## Advance of a saturation front in a strongly trapping gettering layer

A nickel deposit lies on the backside of a wafer whose outermost layer, of thickness $L$, is damaged and contains traps for nickel. During an isothermal anneal nickel enters this layer and fills the traps from the surface inward. The depth filled after a time $t$ follows from the premises below.

### Premises and conventions

The coordinate $x$ runs from the backside surface, $x=0$, into the wafer. All concentrations are numbers of atoms or traps per volume of the layer, and a flux is positive toward increasing $x$.

1. Transport is one-dimensional. Mobile nickel has concentration $C(x,t)$, a constant diffusivity $D$, and the flux $J=-D\,\partial C/\partial x$.
2. The layer initially contains no nickel. For $t>0$ the deposit holds the mobile concentration at the entrance at $C(0,t)=C_s$.
3. The traps have uniform density $N_t$. Each binds one nickel atom and never releases it.
4. Capture is instantaneous compared with diffusion, so mobile nickel and empty traps do not coexist at any point.

Nickel reaches a given depth by passing through all smaller depths, and by premise 4 it can pass only where the traps are already full. The layer is therefore divided by a front at $x=X(t)$, with $X(0)=0$. Behind the front every trap is full. Ahead of it every trap is empty and $C=0$. Since the mobile concentration is continuous,

$$C(X(t),t)=0 .$$

As long as $X<L$, no nickel has reached the inner boundary of the damaged layer, so the conditions at that boundary do not enter the problem.

### Equations of motion

Behind the front no further capture takes place, and conservation of mobile nickel gives

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad 0<x<X(t).$$

At the front, consider a short time $dt$ in which $X$ grows by $dX$. Per unit area, $N_t\,dX$ traps are filled. The mobile nickel left in the slab $dX$ is of second order, because $C$ vanishes at the front. The atoms bound are thus those delivered by the flux from behind:

$$N_t\,\frac{dX}{dt}=-D\left.\frac{\partial C}{\partial x}\right|_{x=X^-}.$$

These equations form a one-phase Stefan problem. Its solution for the stated data is unique, so it suffices to find one solution that meets all the conditions.

### Solution for any ratio of concentrations

Try $C=f(u)$ with $u=x/(2\sqrt{Dt})$. Then

$$\frac{\partial C}{\partial t}=-\frac{u}{2t}f'(u),\qquad \frac{\partial^2 C}{\partial x^2}=\frac{1}{4Dt}f''(u),$$

and the diffusion equation becomes $f''+2uf'=0$. Hence $f'$ is proportional to $e^{-u^2}$, and $f$ is a constant plus a multiple of $\operatorname{erf}u$. The condition $C=0$ at the front requires the front to sit at a fixed value $u=\lambda$. With the entrance condition this gives

$$X(t)=2\lambda\sqrt{Dt},\qquad C(x,t)=C_s\left[1-\frac{\operatorname{erf}\!\big(x/(2\sqrt{Dt})\big)}{\operatorname{erf}\lambda}\right].$$

The two sides of the front balance are now

$$N_t\frac{dX}{dt}=N_t\,\lambda\sqrt{\frac{D}{t}},\qquad -D\left.\frac{\partial C}{\partial x}\right|_{X^-}=C_s\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\lambda^2}}{\operatorname{erf}\lambda}.$$

Equating them and writing $\varepsilon=C_s/N_t$ yields

$$\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon .$$

The left side increases continuously from zero to infinity as $\lambda$ does, so each positive $\varepsilon$ determines one positive $\lambda$. The front thus advances as $\sqrt t$ for any ratio $\varepsilon$.

### The first moment of the nickel distribution

The dependence of $X$ on the concentrations becomes explicit through the first moment of the mobile nickel. Differentiate it, including the motion of the upper limit:

$$\frac{d}{dt}\int_0^X xC\,dx = X\,C(X,t)\frac{dX}{dt}+D\int_0^X x\,\frac{\partial^2C}{\partial x^2}\,dx .$$

The first term on the right vanishes because $C(X,t)=0$. Integration by parts of the second gives

$$D\left[x\frac{\partial C}{\partial x}-C\right]_0^X = D\,X\left.\frac{\partial C}{\partial x}\right|_{X^-}+D\,C_s=-N_t\,X\frac{dX}{dt}+D\,C_s ,$$

where the last step uses the front balance. Since $X\,dX/dt$ is the time derivative of $X^2/2$, and both $X$ and the moment vanish at $t=0$, integration over time gives

$$\frac{N_tX^2}{2}+\int_0^X xC\,dx=D\,C_s\,t .$$

The first term is the first moment of the bound nickel, the second that of the mobile nickel.

### Bounds on the mobile term

The second derivative of $\operatorname{erf}u$ is $-4u\,e^{-u^2}/\sqrt\pi$, which is negative for $u>0$. The function is therefore concave there and lies above its chord from $0$ to $\lambda$:

$$\operatorname{erf}(\lambda s)>s\,\operatorname{erf}\lambda,\qquad 0<s<1 .$$

With $s=x/X$ the concentration profile obeys

$$0<C(x,t)<C_s\left(1-\frac{x}{X}\right),\qquad 0<x<X .$$

Multiplying by $x$ and integrating,

$$0<\int_0^X xC\,dx<C_s\left(\frac{X^2}{2}-\frac{X^2}{3}\right)=\frac{C_sX^2}{6}.$$

Inserting these limits in the moment equation gives

$$\frac{N_tX^2}{2}<D\,C_s\,t<\frac{X^2}{2}\left(N_t+\frac{C_s}{3}\right).$$

### The filled depth

Define

$$X_0(t)=\sqrt{\frac{2D\,C_s\,t}{N_t}} .$$

Solving the two inequalities for $X$,

$$\frac{X_0}{\sqrt{1+\varepsilon/3}}<X<X_0 .$$

Both bounds merge as $\varepsilon\to0$. For $N_t\gg C_s$ the filled depth is therefore

$$\boxed{X(t)\simeq\sqrt{\frac{2D\,C_s\,t}{N_t}}}$$

The error is bounded as well. The convex function $(1+y)^{-1/2}$ lies above its tangent $1-y/2$ for $y>0$, and with $y=\varepsilon/3$ this gives

$$0<\frac{X_0-X}{X_0}<\frac{\varepsilon}{6}.$$

The formula overestimates the depth, by a fraction smaller than $C_s/(6N_t)$.

How far does the formula hold when $C_s$ is no longer small compared with $N_t$? The plot shows the exact ratio $X/X_0=\lambda\sqrt{2/\varepsilon}$, which depends on $\varepsilon$ alone, between its two bounds. It stays close to the lower bound at small $\varepsilon$ and separates from it visibly only at large $\varepsilon$; at $C_s=N_t$ the true depth is still 0.88 of $X_0$.

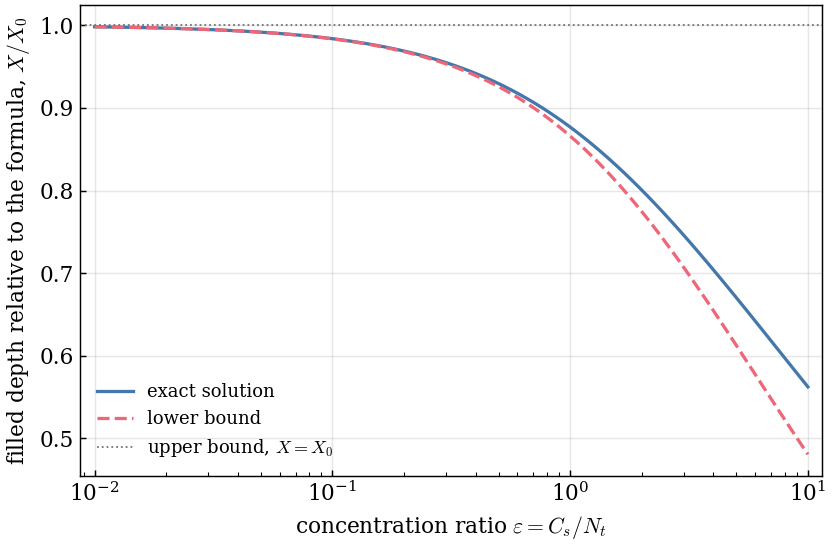

The same limit shows how the front is fed. As $\varepsilon\to0$, $\lambda\to0$ and $\operatorname{erf}(\lambda s)/\operatorname{erf}\lambda\to s$, so the mobile profile tends to the straight line $C_s(1-x/X)$. Its flux is $D\,C_s/X$, and the front balance becomes

$$N_t\frac{dX}{dt}=\frac{D\,C_s}{X},$$

which $X_0(t)$ satisfies. The front slows down because the supply must cross an ever longer filled region.

The time $t_L$ at which the front reaches the inner boundary of the damage follows by setting $X=L$ in the bounds on $D\,C_s\,t$:

$$\frac{N_tL^2}{2D\,C_s}<t_L<\frac{N_tL^2}{2D\,C_s}\left(1+\frac{\varepsilon}{3}\right).$$

### Numerical illustration: nickel entering a damaged backside

Take a model wafer with a damaged layer of thickness $L=$ 5 µm, annealed for 600 s. The parameters of the model are assumed: a diffusivity $D=$ 10⁻⁵ cm²/s, an entrance concentration $C_s=$ 10¹⁴ cm⁻³, and a trap density $N_t=$ 10¹⁹ cm⁻³. The deposit is assumed to hold 10¹⁶ nickel atoms per cm².

The concentration ratio is $\varepsilon=$ 1.00 × 10⁻⁵, so the formula overestimates the depth by a fraction below 1.67 × 10⁻⁶. The filled depth at the end of the anneal is

$X_0=\sqrt{2D\,C_s\,t/N_t}=$ 3.46 µm.

This is less than $L$, so the premise of an unreached inner boundary holds. The traps have bound $N_tX_0=$ 3.46 × 10¹⁵ nickel atoms per cm².

If the anneal continues, the front reaches the inner boundary after

$t_L\simeq N_tL^2/(2D\,C_s)=$ 1250 s.

The supply must last until then. Because the mobile profile lies below the straight line, the layer holds at most $(N_t+C_s/2)L=$ 5.00 × 10¹⁵ atoms per cm² at that time. This is less than the deposit contains, so the deposit is not exhausted before the damaged layer is full. From $t_L$ on, the model layer has no empty traps left to keep nickel from entering the undamaged crystal.